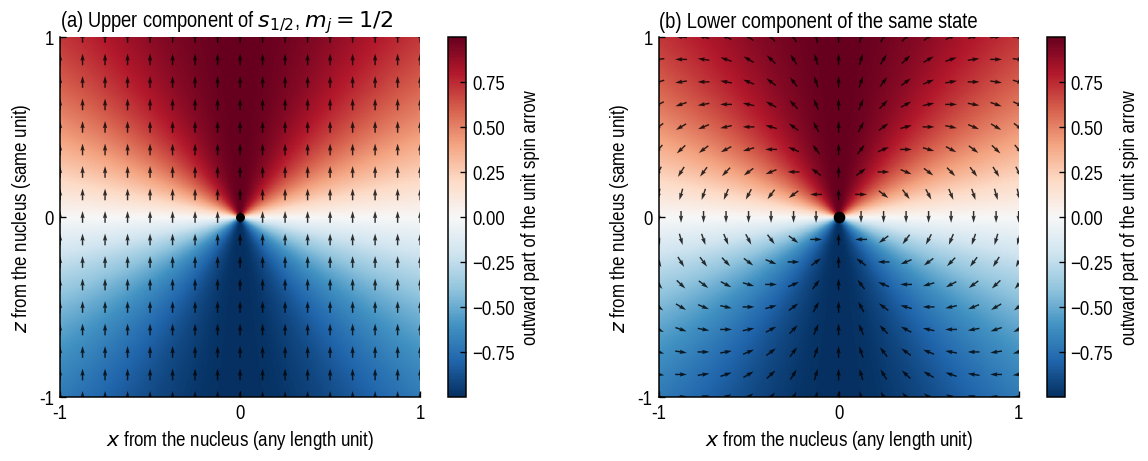

1. **In (a), the arrows ignore position.** This is the upper component of an $s_{1/2}$ electron in a central field, from the analytic Dirac angular functions. With no orbital angular momentum, its spin direction is the same everywhere. The arrows show direction only, not density.

2. **In (b), the arrows turn as you move around the nucleus.** Go from the upper $z$ axis to the $x$ axis and compare the arrow's turn with your own quarter circle. Halfway, on the diagonal, the arrow lies flat. If $\theta$ is the angle of the position from $z$, the arrow stands at $2\theta$. The reason is that the lower component carries an extra factor $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$, which rotates the spin by half a turn about the local radius.

3. **Up and down seem to balance in (b), but only in this slice.** On a sphere, the region near the equator covers more solid angle than the poles. The density of this component is the same in all directions, so with $\langle\cos^2\theta\rangle=1/3$ the mean $z$ component of the arrow is
$$\langle 2\cos^2\theta-1\rangle=\tfrac23-1=-\tfrac13 .$$

4. **Now compare the colours at any matching point of the two panels.** Many expect the lower component, with its weaker and reversed mean spin, to meet the nuclear field with a weaker and reversed projection. The colours decide the matter. A half turn about the radius reverses the transverse part of the spin and leaves the radial part alone, and a central field probes only the radial part.

5. **The red and blue halves cancel in each panel.** A state of definite parity therefore has no first-order energy from an electron electric dipole moment $d$ in the central field. A signal needs an admixture of opposite parity, here $p_{1/2}$. The equality of step 4 carries over to the mixing element: the lower angular functions of both states carry the extra $\sigma_r$, and $\sigma_r\sigma_r\sigma_r=\sigma_r$.

6. **The relative sign must then come from elsewhere.** The interaction is $-d\,\beta\,\boldsymbol\Sigma\cdot\mathbf E$, where $\boldsymbol\Sigma$ is the four-component spin operator, $\mathbf E$ the electric field, and $\beta$ is $+1$ on upper and $-1$ on lower components. For the nuclear field, the angular weights of the two components are thus $1$ and $-1$. For a uniform field along $z$, step 3 applies instead, and they are $1$ and $+\tfrac13$.

7. **This sign is what rescues the effect.** Without $\beta$, the energy shift linear in an applied static field cancels exactly (Schiff's theorem). With it, what survives is $d(1-\beta)\boldsymbol\Sigma\cdot\mathbf E$: zero on the component in (a), doubled on the one in (b). Near the nucleus, that component acts with the full radial projection you see in the colours, not with one third of it.